## Sputter thresholds of modified and bare surfaces for light ions

A light ion arriving along the surface normal drives the first atom it strikes into the solid, not out of it. In the sequence considered here, the ion is first turned back and then ejects an atom. This appendix derives the lowest ion energy at which backscattering followed by one knock-on collision can eject a surface atom. It then obtains the energy window in which this sequence can eject a given species from a chemically modified surface but not from the bare one.

### 1. Premises and conventions

The ion has mass $M_1$ and kinetic energy $E$ just before its first collision, and it moves along the inward surface normal. It backscatters from an atom of mass $M_B$ and then strikes a surface atom of mass $M_S$. The premises are as follows.

1. Each collision is elastic and involves two bodies, the ion and one atom at rest. Neighbouring atoms take up no momentum during the collision, and the ion loses no energy between collisions.
2. The ion is lighter than the backscatterer: $A=M_B/M_1>1$.
3. The surface barrier is planar. Its potential depends on height alone, so an atom keeps its momentum parallel to the surface and escapes if the kinetic energy of its normal motion exceeds the barrier height $U$.
4. Ejection takes place by the two-collision sequence just described. Longer sequences, and recoils that are themselves turned back, are left out of the model.
5. The surface atom may lie in any direction from the backscatterer. A surface atom exactly on the incoming path would block the ion, so exact reversal is a limit: the lateral offset between the two atoms becomes small compared with their difference in depth.

The threshold $E_{\rm th}$ is the lower limit of the energies at which the sequence can eject the surface atom. The energy-transfer factors are

$$g_B=\frac{4M_1M_B}{(M_1+M_B)^2},\qquad g_S=\frac{4M_1M_S}{(M_1+M_S)^2}.$$

When both atoms are of the same species, $g_B=g_S=g$.

### 2. Energy given to a struck atom

Let an ion of momentum $\mathbf p$ strike an atom of mass $M$ at rest, and let the atom recoil with momentum $\mathbf p_2$ at an angle $\varphi$ to $\mathbf p$. Momentum conservation leaves the ion with $\mathbf p-\mathbf p_2$, and energy conservation reads

$$\frac{p^2}{2M_1}=\frac{p^2-2pp_2\cos\varphi+p_2^2}{2M_1}+\frac{p_2^2}{2M}.$$

Cancelling $p^2/2M_1$ and dividing by the nonzero $p_2$ gives

$$p_2=\frac{2M}{M_1+M}\,p\cos\varphi .$$

With $p^2=2M_1E$, the recoil energy is

$$T=\frac{p_2^2}{2M}=\frac{4M_1M}{(M_1+M)^2}\,E\cos^2\varphi. \tag{1}$$

Since $p_2$ is positive, $\cos\varphi>0$: the atom recoils into the forward half-space of the ion's motion. For an ion travelling along the inward normal, that half-space points into the solid. A single collision therefore ejects no atom, whatever the energy.

### 3. Energy kept by the backscattered ion

Let the ion be scattered through an angle $\theta$ by the backscatterer, and let $r$ be the ratio of its final to its initial momentum. The backscatterer receives a squared momentum $p^2(1+r^2-2r\cos\theta)$. Energy conservation, multiplied by $2M_B/p^2$, becomes

$$A=Ar^2+1+r^2-2r\cos\theta,$$

or

$$(A+1)r^2-2r\cos\theta-(A-1)=0 .$$

For $A>1$ the product of the two roots is negative, so there is one positive root. Let $\psi$ be the angle between the scattered ion's direction and the outward normal, and write $c=\cos\psi$. The ion came in along the inward normal, so $\psi=\pi-\theta$ and $\cos\theta=-c$. The positive root is

$$r(c)=\frac{s-c}{A+1},\qquad s=\sqrt{A^2-1+c^2}. \tag{2}$$

The ion keeps the energy $r^2E$. For complete reversal $c=1$ and $s=A$, which gives

$$r^2=\left(\frac{A-1}{A+1}\right)^2=1-\frac{4A}{(A+1)^2}=1-g_B. \tag{3}$$

### 4. The best directions

Complete reversal costs the ion the most energy, whereas a smaller deflection sends it outward less directly. The threshold follows from the best compromise, so both collision angles must be optimised.

In the second collision the surface atom recoils at an angle $\varphi$ to the ion's direction and at an angle $\beta$ to the outward normal. By equation (1), the kinetic energy of its normal motion is

$$W=g_S\,r^2E\cos^2\varphi\cos^2\beta. \tag{4}$$

An escaping atom moves outward, so $\beta<\pi/2$, and Section 2 gives $\varphi<\pi/2$. The ion's direction and the outward normal are separated by $\psi$. The triangle inequality for angles between directions therefore requires $\varphi+\beta\ge\psi$. Now

$$\cos\varphi\cos\beta=\tfrac12\left[\cos(\varphi+\beta)+\cos(\varphi-\beta)\right]\le\tfrac12(1+\cos\psi),$$

because the cosine decreases between $0$ and $\pi$ and the second cosine is at most 1. Equality holds for $\varphi=\beta=\psi/2$, with the recoil direction in the plane of the other two and midway between them. For a given $\psi<\pi$, the largest normal energy is thus

$$W_{\max}=g_S\,E\,H(c)^2,\qquad H(c)=\frac{(1+c)(s-c)}{2(A+1)}. \tag{5}$$

To optimise the backscattering direction, differentiate $H$ using $ds/dc=c/s$:

$$\frac{dH}{dc}=\frac{(s-c)+(1+c)(c/s-1)}{2(A+1)}=\frac{(s-c)(s-1-c)}{2s(A+1)}. \tag{6}$$

The factor $s-c$ is positive for $A>1$. For $-1<c<1$, the sign of the derivative is that of $s-(1+c)$. Both of these terms are positive, so their squares can be compared:

$$s^2-(1+c)^2=A^2-2-2c .$$

For $A\ge2$ this is positive for every $c<1$. Then $H$ rises all the way to $c=1$, and complete reversal is the best choice. Equation (3) gives $H(1)^2=1-g_B$.

For $1<A<2$ the derivative changes from positive to negative at $c=A^2/2-1$. There $s=A^2/2$ and $s-c=1$, so

$$H_{\max}=\frac{A^2}{4(A+1)}\qquad(1<A<2). \tag{7}$$

The condition $M_B\ge2M_1$ thus marks the mass range in which the head-on sequence sets the threshold at normal incidence.

### 5. The threshold

At the threshold the largest attainable normal energy equals the barrier height. For $M_B\ge2M_1$, equation (5) gives $g_S(1-g_B)E_{\rm th}=U$, or

$$E_{\rm th}=\frac{U}{g_S(1-g_B)}. \tag{8}$$

When the backscatterer and the ejected atom are of the same species, this becomes

$$\boxed{E_{\rm th}=\frac{U}{g(1-g)},\qquad g=\frac{4M_1M_2}{(M_1+M_2)^2},\qquad M_2\ge2M_1.} \tag{9}$$

The two factors have separate meanings: $1-g$ is the fraction of energy kept on reversal, and $g$ is the fraction of that remainder passed to the surface atom.

**Approach to the limit.** If the ion leaves the backscatterer at a fixed angle $\psi$ to the normal, the required energy is $U/[g_SH(\cos\psi)^2]$. Expanding equation (5) for small $\psi$ gives

$$H^2=(1-g_B)\left[1-\left(\frac12-\frac1A\right)\psi^2+\dots\right]. \tag{10}$$

For $A>2$ the required energy rises quadratically with the angle. At any energy above $E_{\rm th}$ there is a finite range of angles around $\psi=0$ that permits ejection. This is why $E_{\rm th}$ is the lower limit even though exact reversal is blocked.

**First recoil.** At the threshold of equation (9), the backscatterer receives $gE_{\rm th}=U/(1-g)$, which is more than $U$. It stays in the solid because its momentum points inward. Energy transfer without the right direction does not eject an atom.

### 6. Dependence on mass and on the backscatterer

For equal collision partners the product $g(1-g)$ is at most $1/4$, reached at $g=1/2$. This condition reads $A^2-6A+1=0$, and its root above 1 is $A=3+2\sqrt2$. This root exceeds 2, so equation (9) applies there and gives $E_{\rm th}=4U$.

The range $1<A<2$ offers no lower value. Equation (7) gives there

$$\frac{U}{E_{\rm th}}=gH_{\max}^2=\frac{A^5}{4(A+1)^4}.$$

This function increases with $A$, because its logarithmic derivative $5/A-4/(A+1)$ is positive, and it reaches $8/81<1/4$ at $A=2$. Within the premises, $E_{\rm th}\ge4U$ therefore holds for equal partners at every $A>1$.

The threshold falls to its minimum of $4U$ at $A=3+2\sqrt2$ and rises again towards larger mass ratios. The curves show $E_{\rm th}/U$ for equal collision partners at normal incidence, once with the best directions and once with complete reversal imposed. They coincide for $A\ge2$, while below $A=2$ complete reversal requires more energy than the best directions.

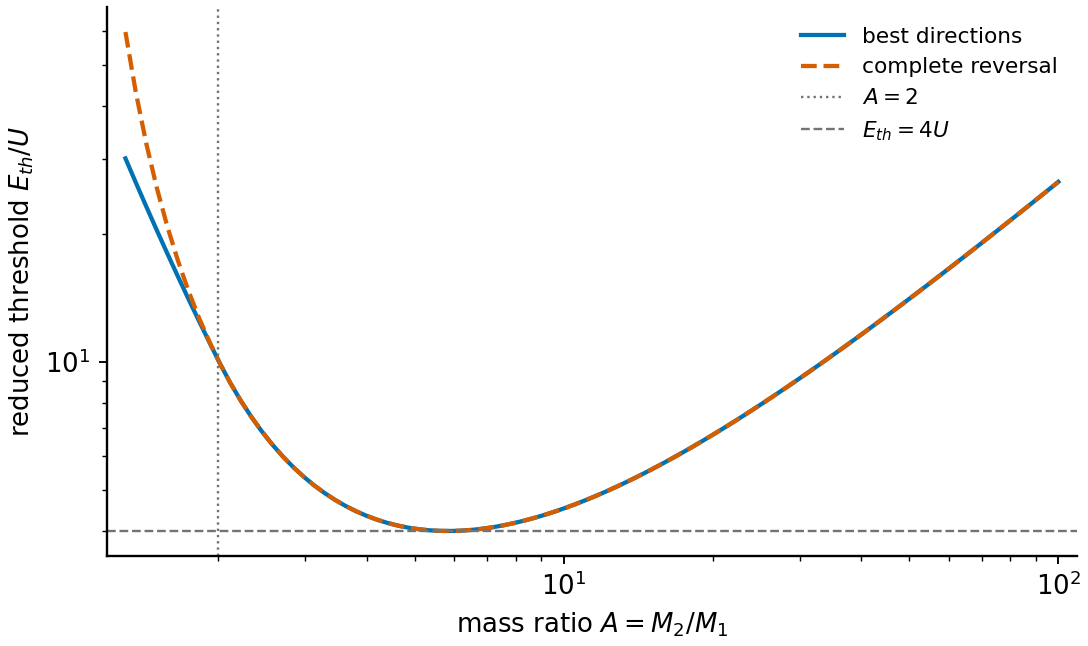

For a very light ion $g$ approaches $4/A$, and $E_{\rm th}$ approaches $UA/4$. The ion then keeps nearly all its energy on reversal but passes little of it to the surface atom.

If several species can turn the ion back, the species of the ejected atom fixes $g_S$, while the backscatterer enters through

$$1-g_B=\left(\frac{M_B-M_1}{M_B+M_1}\right)^2 .$$

This fraction grows with $M_B$ for $M_B>M_1$. Among backscatterers with $M_B\ge2M_1$, the heaviest one gives the lowest threshold.

### 7. The energy window

Let the same species be ejected from a modified surface with barrier $U_{\rm mod}$ and from a bare surface with the higher barrier $U_{\rm bare}$. Let the heaviest backscatterer also be the same in both cases. The mass factors are then common to both thresholds. If that backscatterer is of the ejected species, subtraction of the two thresholds gives

$$\boxed{\Delta E=E_{\rm bare}-E_{\rm mod}=\frac{U_{\rm bare}-U_{\rm mod}}{g(1-g)}.} \tag{11}$$

For $E_{\rm mod}<E<E_{\rm bare}$, the sequence can eject the species from the modified surface but not from the bare one. Three consequences follow.

- The ratio $E_{\rm bare}/E_{\rm mod}=U_{\rm bare}/U_{\rm mod}$ does not depend on the ion mass. The width of the window does.
- Since $g(1-g)\le1/4$, the window is at least four times as wide as the difference of the barriers.
- An uncertainty $\delta U$ in either barrier shifts the corresponding edge by $\delta U/[g(1-g)]$. The factor that widens the window also magnifies errors in the barriers.

If modification changes the collision partners, each edge must be calculated from equation (8) with its own masses:

$$\Delta E=\frac{U_{\rm bare}}{g_S(1-g_B)}-\frac{U_{\rm mod}}{g_S'(1-g_B')},$$

where primes denote the modified surface.

The window belongs to one ejected species. A second species, X, on the bare surface has its own threshold $E_X=U_X/[g_X(1-g_B)]$, where $g_X$ is its transfer factor with the ion. If $E_X$ lies inside the window, the upper limit for keeping both species on the bare surface is $E_X$.

### 8. Illustration: He⁺ on chlorinated GaN

The ejected particle is a single Ga atom. The ion is given the mass of a helium atom, 4.0026 amu. The other masses are 69.723 amu for Ga, 14.007 amu for N and 35.45 amu for Cl. All three target species satisfy $M_B\ge2M_1$.

**Barriers.** The compiled cohesive energy of wurtzite GaN is 4.529 eV per atom (Zoroddu 2001). A nearest-neighbour bond model turns it into a barrier. Each atom has four bonds and each bond is shared by two atoms, which makes two bonds per atom. Assigning the whole cohesive energy to these bonds gives half the cohesive energy per atom for each bond. The bare-surface Ga atom is assumed to have 3 bonds, so

$$U_{\rm bare}=\frac{3}{2}E_{\rm coh},$$

which is 6.79 eV. For Ga in the chlorinated layer an effective barrier $U_{\rm mod}$ of 1.5 eV is assumed. The thresholds below are therefore results of this model, not measured properties of GaN.

**Backscatterer.** The transfer factor between He and Ga is $g=$ 0.205. The table compares the three species that can turn the ion back before it strikes a Ga atom.

| Backscatterer | Energy fraction kept, $1-g_B$ | Threshold, chlorinated (eV) | Threshold, bare (eV) |
|---|---|---|---|
| N | 0.309 | 23.7 | 107 |
| Cl | 0.635 | 11.5 | no Cl present |
| Ga | 0.795 | 9.19 | 41.6 |

Ga is the heaviest of the three and sets the threshold on both surfaces. The collision partners are thus the same, and equation (11) applies.

**Window.** With $g(1-g)=$ 0.163, the edges are $E_{\rm mod}=$ 9.19 eV and $E_{\rm bare}=$ 41.6 eV. The width of the window is

$$\Delta E=\frac{U_{\rm bare}-U_{\rm mod}}{g(1-g)},$$

which gives 32.4 eV. An error of 0.1 eV in either barrier, taken as an example, shifts its edge by 0.613 eV.

**Energy balance at the lower edge.** Of the initial 9.19 eV, the backscattering Ga atom takes 1.89 eV. The reversed ion carries 7.30 eV and passes 1.50 eV to the surface Ga atom, which equals the assumed barrier. The ion keeps 5.80 eV.

**Oblique return path.** If the ion leaves the backscatterer at an assumed angle of 0.3 rad to the normal, equation (5) multiplies both edges by 1.04. The window widens by the same factor, and its lower edge moves up.

**Nitrogen.** The window above concerns Ga. In the same bond model, a bare-surface N atom with three bonds has the barrier $U_{\rm bare}$. Its transfer factor with He is 0.691, larger than that of Ga. Backscattering from Ga followed by a collision with N gives a threshold of 12.4 eV, which lies inside the Ga window. If such N atoms must also stay in place, the usable interval runs from 9.19 eV to 12.4 eV, a width of 3.17 eV. In this model the ejection of nitrogen, rather than that of bare-surface gallium, sets the upper energy limit for removing chlorinated Ga while leaving both species of the bare surface in place.